# Isolated dopants and dopant pairs: margin comments on limits and scaling

**The result under comment.** Donors and acceptors sit at independent, uniformly random positions in a large crystal, with total density $N$. Two dopants are linked when their distance is below $r_c$. With $v=4\pi r_c^3/3$ and $B=Nv$, the fraction of dopants without a link is

$$f_1=e^{-B},$$

and the density of clusters of exactly two is

$$n_2=\frac{N^2}{2}\int_0^{r_c}4\pi r^2e^{-NV(r)}\,dr,\qquad V(r)=\frac{4\pi r_c^3}{3}+\pi r_c^2r-\frac{\pi r^3}{12}.$$

**At "$V(r)$": why this volume?** A pair is isolated if no third dopant lies within $r_c$ of either member. The forbidden region is the union of two spheres. Their overlap consists of two equal caps,

$$2\int_{r/2}^{r_c}\pi(r_c^2-t^2)\,dt=\frac{4\pi r_c^3}{3}-\pi r_c^2r+\frac{\pi r^3}{12}.$$

Subtracting it from $2v$ gives $V$. For Poisson positions the union is empty with probability $e^{-NV}$. The factor $1/2$ in $n_2$ counts each pair once.

**At "$N$ and $r_c$": one parameter, not two.** A density and a length form one independent dimensionless group, $Nr_c^3$, so every fraction depends on $B$ alone. Put $r=ur_c$. Then $V=v\,w(u)$ with $w=1+3u/4-u^3/16$, and the fraction of dopants that belong to pairs is

$$f_2=\frac{2n_2}{N}=3B\int_0^1u^2e^{-Bw(u)}\,du.$$

Hence $n_2v=Bf_2/2$. Doubling $r_c$ has the same effect on the fractions as multiplying $N$ by 8.

**At "dilute": the first correction.** Expanding the exponential for small $B$ and using $\int_0^1 3u^2w\,du=\frac{49}{32}$ gives

$$f_1=1-B+\frac{B^2}{2}+\dots,\qquad f_2=B-\frac{49}{32}B^2+\dots$$

The remainder, held by clusters of three or more, is

$$f_{\ge3}=1-f_1-f_2=\frac{33}{32}B^2+\dots$$

A direct count confirms it. Around a chosen dopant, two others can form three different two-link chains, each of weight $B^2$. A closed triangle has weight $15B^2/32$ and appears in all three chains, so two of its three appearances are removed. Dividing by 2 for the exchange of the two others gives $\frac12\left(3-\frac{30}{32}\right)B^2=\frac{33}{32}B^2$.

Since $1-y\le e^{-y}\le1$ for $y\ge0$, the pair fraction obeys $B-49B^2/32\le f_2\le B$. The law $n_2\approx N^2v/2$ therefore exceeds the full integral by at most a fraction 0.1 of $N^2v/2$ when $B\le$ 0.0653.

**At "dense": pairs survive by being tight.** For large $B$, divide out the singles:

$$g=\frac{f_2}{f_1}=3B\int_0^1u^2e^{-B(3u/4-u^3/16)}\,du.$$

On the interval, $3u/4-u^3/16\ge11u/16$, so small $u$ dominates. Expand the cubic part of the exponential and extend the upper limit to infinity, which costs exponentially small terms:

$$g=\frac{6}{B^2}\left(\frac43\right)^3\left(1+\frac{80}{9B^2}+\dots\right).$$

The weight $u^2e^{-3Bu/4}$ has mean $u=4/B$, so the mean separation in a surviving pair tends to $4r_c/B$. In the dilute limit the weight is $3u^2$ and the mean is $3r_c/4$. A close pair has a smaller union to keep empty. The two limiting means cross at $B=16/3$.

**At "$n_2$ grows with doping": the exponents.** The two limits give these logarithmic slopes:

| Slope | $B\ll1$ | $B\gg1$ |
|---|---|---|
| $d\ln n_2/d\ln N$ at fixed $r_c$ | $2$ | $-(B+1)$ |
| $d\ln n_2/d\ln r_c$ at fixed $N$ | $3$ | $-3(B+2)$ |

The slope of the singles is $d\ln f_1/d\ln r_c=-3B$ at any $B$.

**At "crossover": there are several.**

- Half the dopants are isolated at $B=\ln2$.
- Pairs and larger clusters hold equal fractions at $B=$ 0.658.
- The fraction $f_2$ has a maximum of 0.241 at $B=$ 0.658.
- At fixed $r_c$, the density $n_2$ has its maximum later, at $B=$ 1.33, because it carries another factor $N$.
- The two limiting laws for $g$ meet at $B=\frac43\,6^{1/3}=$ 2.42. There each gives $g=$ 2.42, while the integral gives 0.705. The meeting point marks the change of regime but not a value of $g$.

**At "pairs take over": they do not overtake singles.** Because $ye^{-y}\le1/e$, the bound on the exponent gives $Be^{-11Bu/16}\le16/(11eu)$. Therefore

$$g\le3\int_0^1\frac{16u}{11e}\,du=\frac{24}{11e}=\text{ }$$

0.803. This is below 1, so for every $B>0$ fewer dopants belong to pairs than remain single.

The pair fraction rises to a low maximum and falls again, always below the singles; close to that maximum the larger clusters overtake the pairs, and at large $B$ they hold almost all dopants. The curves show $f_1$, $f_2$ and $f_{\ge3}$ for random positions in the continuum, as functions of $B$ alone.

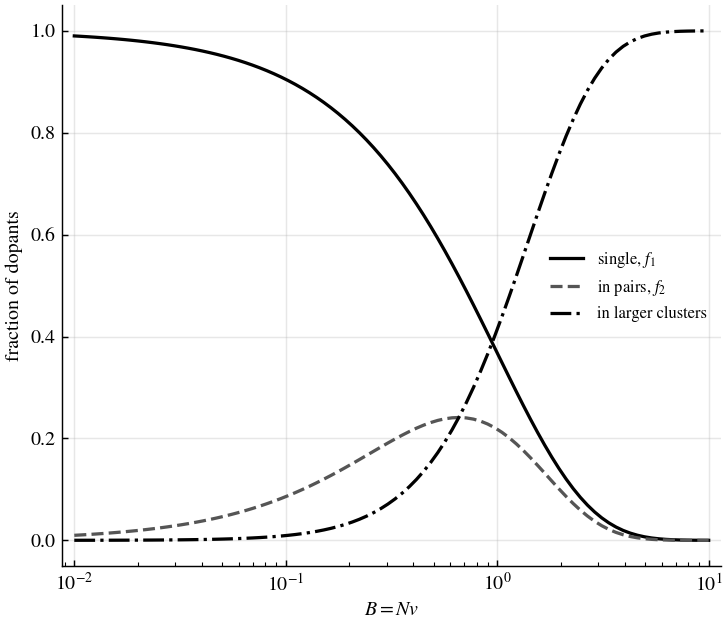

**At "compensated": which pairs?** Let $\kappa=N_A/N_D$ be the ratio of acceptor to donor density, with species assigned independently of position. Then $N=N_D(1+\kappa)$, and the donor–acceptor share of the pairs is

$$s=\frac{2\kappa}{(1+\kappa)^2},\qquad \frac12-s=\frac{(1-\kappa)^2}{2(1+\kappa)^2}.$$

For small $\kappa$, $s=2\kappa-4\kappa^2+\dots$; near $\kappa=1$ it approaches $1/2$ with a quadratic deficit. The share does not depend on $B$. At fixed $N_D$, compensation also raises $B$ by the factor $1+\kappa$. In the dilute limit the density of donor–acceptor pairs is $N_DN_Av$.

**At "a lattice": a second parameter enters.** If each site is occupied independently with probability $x$, and $z$ other sites lie within the linking radius, then $f_1=(1-x)^z$. The mean number of linked neighbours is now $B=zx$. At fixed $B$ and small $x$,

$$f_1=e^{-B}\left(1-\frac{Bx}{2}+\dots\right).$$

The continuum limit thus requires $Bx\ll1$ for the singles.

For nearest-neighbour links on a face-centred cubic site lattice, $z=$ 12. Two neighbours share 4 neighbours, so a pair needs $2z-2-4=$ 18 empty sites:

$$f_2=zx(1-x)^{2z-6}=B-\frac32B^2+\dots,\qquad B=zx.$$

The maximum lies at $x=1/(2z-5)$. The second coefficient is $\frac32$ here and $\frac{49}{32}$ in the continuum.

With cubic edge $a$, any $r_c$ above $a/\sqrt2$ and below $a$ selects this same shell. Across that range the continuum expression $Nv$ runs from 5.92$\,x$ to 16.8$\,x$, although the count stays at $zx$. For short links, count sites instead of using a volume.

**At "typical numbers": a model semiconductor.** Take $\kappa=$ 0.2 and an assumed linking radius of 20 nm. The table varies the donor density; densities are in cm⁻³.

| $N_D$ | $B$ | $f_1$ | $f_2$ | $f_{\ge3}$ | $n_2$ |
|---|---|---|---|---|---|
| 10¹⁵ | 0.0402 | 0.961 | 0.0378 | 0.00160 | 2.27 × 10¹³ |
| 10¹⁶ | 0.402 | 0.669 | 0.218 | 0.114 | 1.31 × 10¹⁵ |
| 10¹⁷ | 4.02 | 0.0179 | 0.00995 | 0.972 | 5.97 × 10¹⁴ |

The donor–acceptor share is 0.278 in every row. Half the dopants are isolated at a total density $N=$ 2.07 × 10¹⁶ cm⁻³. The maximum of $n_2$ at this radius is 3.50 × 10¹⁵ cm⁻³, reached at $N=$ 3.96 × 10¹⁶ cm⁻³.

Now place the dopants of the middle row on a face-centred cubic site lattice with an assumed edge of 0.5 nm. The occupation is $x=$ 3.75 × 10⁻⁷. Setting $z=4v/a^3$, the relative lattice correction to the singles has magnitude $Bx/2=$ 7.54 × 10⁻⁸. The fraction of dopants in isolated nearest-neighbour pairs is 4.50 × 10⁻⁶, whereas the fraction in pairs linked within 20 nm is 0.218. A pair fraction has meaning once its linking radius is stated.